# Turn-off voltage of a uniformly doped film by full depletion

Dear colleague,

The gate voltage that empties your n-type film of electrons follows from Gauss's law and one count of charge. For donor density $N$, film thickness $d$, film permittivity $\varepsilon_s$ and insulator capacitance per area $C_i$, the result is

$$V_{\rm off}=V_{FB}-\frac{qNd}{C_i}-\frac{qNd^2}{2\varepsilon_s}.$$

Below I state the premises, derive the formula, check it by a second route, and work out what it implies for your transfer curves and thickness series. The numbers for your indium tin oxide channel come last.

## Premises and conventions

The coordinate $x$ runs from the gate into the film. The gate surface lies at $x=-t$, the insulator fills $-t<x<0$, and the film fills $0<x<d$. The elementary charge $q$ is positive, $\phi$ is the electrostatic potential, and $E=-d\phi/dx$ is the field. The insulator has permittivity $\varepsilon_i$, so $C_i=\varepsilon_i/t$. Both permittivities are absolute, in farads per metre.

1. All quantities vary along $x$ alone. This describes the channel away from its contacts, at a drain voltage tending to zero.
2. The donors are uniform and fully ionized. Traps in the film and at its surfaces hold no charge that changes with the gate voltage.
3. The depletion approximation holds: the electron density is zero for $0<x<w$ and equals $N$ for $w<x<d$.
4. No inversion layer forms, so holes carry no charge. A hole layer would add positive charge at the interface without lengthening $w$, and the count of charge below would fail.
5. The back surface is isolated and neutral: it carries no sheet charge, and no field leaves the film through it. Hence $E(d)=0$.
6. The insulator passes no current. It may contain a fixed charge density $\rho_f(x)$, and its interface with the film a fixed sheet charge $Q_f$. Neither depends on the gate voltage.
7. The source is grounded and in equilibrium with the electrons of the film. The gate voltage $V_G$ is measured from the source.

I define $V_{\rm off}$ as the gate voltage at which $w$ reaches $d$. The flat-band voltage $V_{FB}$ is the gate voltage at which $w=0$, so that the film is neutral and free of field throughout.

## Step 1: the voltage across the film

In the neutral part, $w<x<d$, the charge density is zero, so Gauss's law makes $E$ constant there. Premise 5 sets that constant to zero.

In the depleted part the charge density is $qN$, and Gauss's law reads $dE/dx=qN/\varepsilon_s$. Integrating from $x$ to $w$, with $E(w)=0$, gives

$$E(x)=-\frac{qN}{\varepsilon_s}(w-x),\qquad 0<x<w. \tag{1}$$

The minus sign says that the field points from the positive donors towards the gate.

Let $\phi_b$ be the potential of the neutral part. Since $\phi(x)-\phi(w)=\int_x^w E\,dx'$, equation (1) gives

$$\phi(x)-\phi_b=-\frac{qN}{2\varepsilon_s}(w-x)^2,$$

and at the interface

$$\phi(0)-\phi_b=-\frac{qNw^2}{2\varepsilon_s}. \tag{2}$$

## Step 2: the voltage across the insulator

On the film side of the interface the displacement is $\varepsilon_sE(0^+)=-qNw$, by equation (1). Crossing the interface towards the gate subtracts the sheet charge $Q_f$. Going on to a point $x$ inside the insulator subtracts the fixed charge between $x$ and the interface. Therefore

$$\varepsilon_iE(x)=-qNw-Q_f-\int_x^0\rho_f(x')\,dx',\qquad -t<x<0.$$

The potential difference between gate and interface is the integral of $E$ across the insulator:

$$\phi(-t)-\phi(0)=-\frac{qNw}{C_i}+\Delta_f, \tag{3}$$

$$\Delta_f=-\frac{Q_f}{C_i}-\frac{1}{\varepsilon_i}\int_{-t}^{0}(x'+t)\,\rho_f(x')\,dx'.$$

The factor $x'+t$ arises from exchanging the order of the two integrations: fixed charge at $x'$ contributes to the field at every point between the gate and $x'$. The term $\Delta_f$ contains neither $w$ nor $d$.

## Step 3: from potentials to the gate voltage

A voltmeter compares Fermi levels, not electrostatic potentials. Write the Fermi level of the gate as $-q\phi(-t)+\mu_g$ and that of the neutral film as $-q\phi_b+\mu_s$. Here $\mu_g$ is a constant of the gate metal, and $\mu_s$ is fixed by the film material, its temperature and the electron density $N$.

By premise 7 the Fermi level of the film is that of the source. A positive gate voltage lowers the Fermi level of the gate by $qV_G$ relative to it, so

$$V_G=\phi(-t)-\phi_b+\frac{\mu_s-\mu_g}{q}. \tag{4}$$

Adding equations (2) and (3) and inserting the sum in (4) gives

$$V_G=\Delta_f+\frac{\mu_s-\mu_g}{q}-\frac{qNw}{C_i}-\frac{qNw^2}{2\varepsilon_s}.$$

At $w=0$ the last two terms vanish, which identifies the flat-band voltage:

$$V_{FB}=\Delta_f+\frac{\mu_s-\mu_g}{q}.$$

The relation between gate voltage and depletion width is then

$$V_G=V_{FB}-\frac{qNw}{C_i}-\frac{qNw^2}{2\varepsilon_s}. \tag{5}$$

## Step 4: full depletion

The right side of (5) falls steadily as $w$ grows, because both terms that contain $w$ are negative and increase in magnitude. Each gate voltage below $V_{FB}$ thus belongs to one width, until the film is used up at $w=d$. Setting $w=d$ gives

$$\boxed{V_{\rm off}=V_{FB}-\frac{qNd}{C_i}-\frac{qNd^2}{2\varepsilon_s}} \tag{6}$$

The second term is the change of the insulator voltage between flat band and full depletion. The third is the voltage across the depleted film. Any insulator voltage due to fixed charge is already contained in $V_{FB}$.

## A second route to the same result

Poisson's equation is linear, so the donor charge can be uncovered one thin slab at a time. A slab of thickness $dx$ at depth $x$ carries the charge $qN\,dx$ per area. Its field vanishes behind it, by premise 5, so its field lines all end on the gate. They cross the insulator, of thickness $t$, and a length $x$ of film. The slab lowers the required gate voltage by

$$qN\,dx\left(\frac{1}{C_i}+\frac{x}{\varepsilon_s}\right).$$

Summing over the whole film,

$$V_{FB}-V_{\rm off}=\int_0^d qN\left(\frac{1}{C_i}+\frac{x}{\varepsilon_s}\right)dx=qNd\left(\frac{1}{C_i}+\frac{d}{2\varepsilon_s}\right),$$

which is (6) again. This form explains the factor $1/2$: the mean depth of the donor charge is $d/2$.

## What you would see in a transfer curve

Equation (5) is quadratic in $w$. Its root that vanishes at flat band is

$$w=\frac{\varepsilon_s}{C_i}\left[\sqrt{1+\frac{2C_i^2\,(V_{FB}-V_G)}{qN\varepsilon_s}}-1\right],\qquad V_{\rm off}\le V_G\le V_{FB}. \tag{7}$$

The remaining electrons have the sheet density $n_s=N(d-w)$. Differentiating (5) gives $dV_G/dw=-qN(1/C_i+w/\varepsilon_s)$, and hence

$$q\frac{dn_s}{dV_G}=\left(\frac{1}{C_i}+\frac{w}{\varepsilon_s}\right)^{-1}. \tag{8}$$

This is the capacitance of the insulator in series with the depleted layer. It equals $C_i$ at flat band and falls as the depletion edge recedes from the gate.

If the electron mobility is constant, the channel conductance at vanishing drain voltage is proportional to $n_s$. Now draw the tangent to the conductance curve at $V_{FB}$, taken from the depletion side. There $n_s=Nd$ and the slope of $qn_s$ is $C_i$, so the tangent reaches zero at

$$V_{\rm ext}=V_{FB}-\frac{qNd}{C_i}.$$

This lies above $V_{\rm off}$ by $qNd^2/(2\varepsilon_s)$, the voltage across the film. A straight-line extrapolation from flat band therefore misses the film term entirely.

## What happens below turn-off

For $V_G<V_{\rm off}$ the film has no more electrons to give up, and by premise 4 it gains no holes. Its charge per area stays at $qNd$, so the potential difference between gate and back surface stays at its value for $w=d$:

$$\phi(-t)-\phi(d)=\Delta_f-\frac{qNd}{C_i}-\frac{qNd^2}{2\varepsilon_s}.$$

Equation (4) still holds if $\phi_b$ now denotes the potential that a neutral film in equilibrium with the source would have. Inserting the difference above and using (6),

$$\phi(d)-\phi_b=V_G-V_{\rm off}. \tag{9}$$

The whole film now follows the gate volt for volt. Within the film the potential is highest at the back surface, so the electron energy is lowest there. Relative to a neutral film, even this most favourable path is raised by $q(V_{\rm off}-V_G)$. This is why $V_{\rm off}$ marks turn-off: above it a neutral conducting layer remains, and below it a barrier grows.

## Using a thickness series

Suppose you prepare films of different $d$ with the same $N$, gate, insulator and fixed charge. Then $V_{FB}$ is common to all of them, since neither $\Delta_f$ nor $\mu_s-\mu_g$ contains $d$. Dividing (6) by $d$ gives

$$\frac{V_{FB}-V_{\rm off}}{d}=\frac{qN}{C_i}+\frac{qN}{2\varepsilon_s}\,d.$$

With $V_{FB}$ known, a plot of the left side against $d$ is a straight line. Its intercept yields $N$ if $C_i$ is known, and its slope then yields $\varepsilon_s$. In a series with varying $N$, by contrast, $V_{FB}$ shifts as well, through $\mu_s$.

The sensitivity of the turn-off voltage to thickness is

$$\frac{\partial V_{\rm off}}{\partial d}=-qN\left(\frac{1}{C_i}+\frac{d}{\varepsilon_s}\right). \tag{10}$$

## Your film in numbers

Take the indium tin oxide channel with $d$ = 10 nm and $N$ = 10¹⁹ cm$^{-3}$ on 10 nm of HfO$_2$. I assume relative permittivities of 9 for the film and 20 for the insulator, and a flat-band voltage of 0.2 V. The results belong to this model, with premises 1 to 7 imposed, and are not measured properties of the two oxides.

The gate must remove 1.00 × 10¹³ electrons per cm$^2$. The contributions to (6) are:

| Quantity | Value (V) |
|---|---|
| Flat-band voltage $V_{FB}$ | 0.2 |
| Insulator term $qNd/C_i$ | 0.905 |
| Film term $qNd^2/(2\varepsilon_s)$ | 1.01 |
| Turn-off voltage $V_{\rm off}$ | −1.71 |

The turn-off voltage is negative, so the model transistor conducts at zero gate voltage. Equation (7) gives a depletion width of 1.84 nm at $V_G=0$, which leaves 8.16 nm of neutral film.

The film term exceeds the insulator term here. The tangent from flat band would place turn-off at −0.705 V and miss more than half of the total shift from $V_{FB}$. By the time the film is empty, the capacitance in (8) has dropped to 0.310 of $C_i$.

The tangent from flat band is compared here with the full sheet density $n_s=N(d-w)$ from (7), both drawn against gate voltage and set to zero once they reach it. Held fixed are $d$ = 10 nm, $N$ = 10¹⁹ cm$^{-3}$, an insulator thickness of 10 nm, relative permittivities of 9 for the film and 20 for the insulator, and $V_{FB}$ = 0.2 V. The full curve flattens as the gate voltage falls and reaches zero only at $V_{\rm off}$, 1.01 V below the end of the tangent at $V_{\rm ext}$.

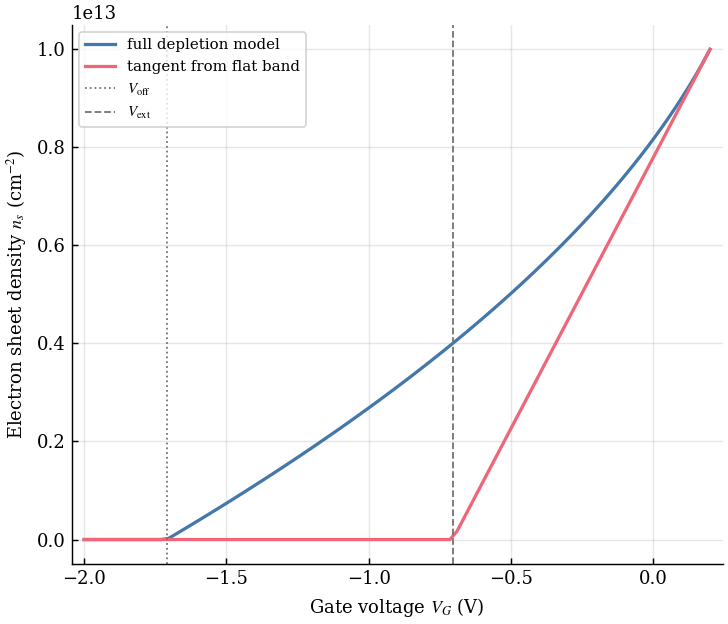

Thickness control matters accordingly: equation (10) gives a slope of −0.292 V per nanometre at this thickness. For this model film, the turn-off voltage is **−1.71 V**.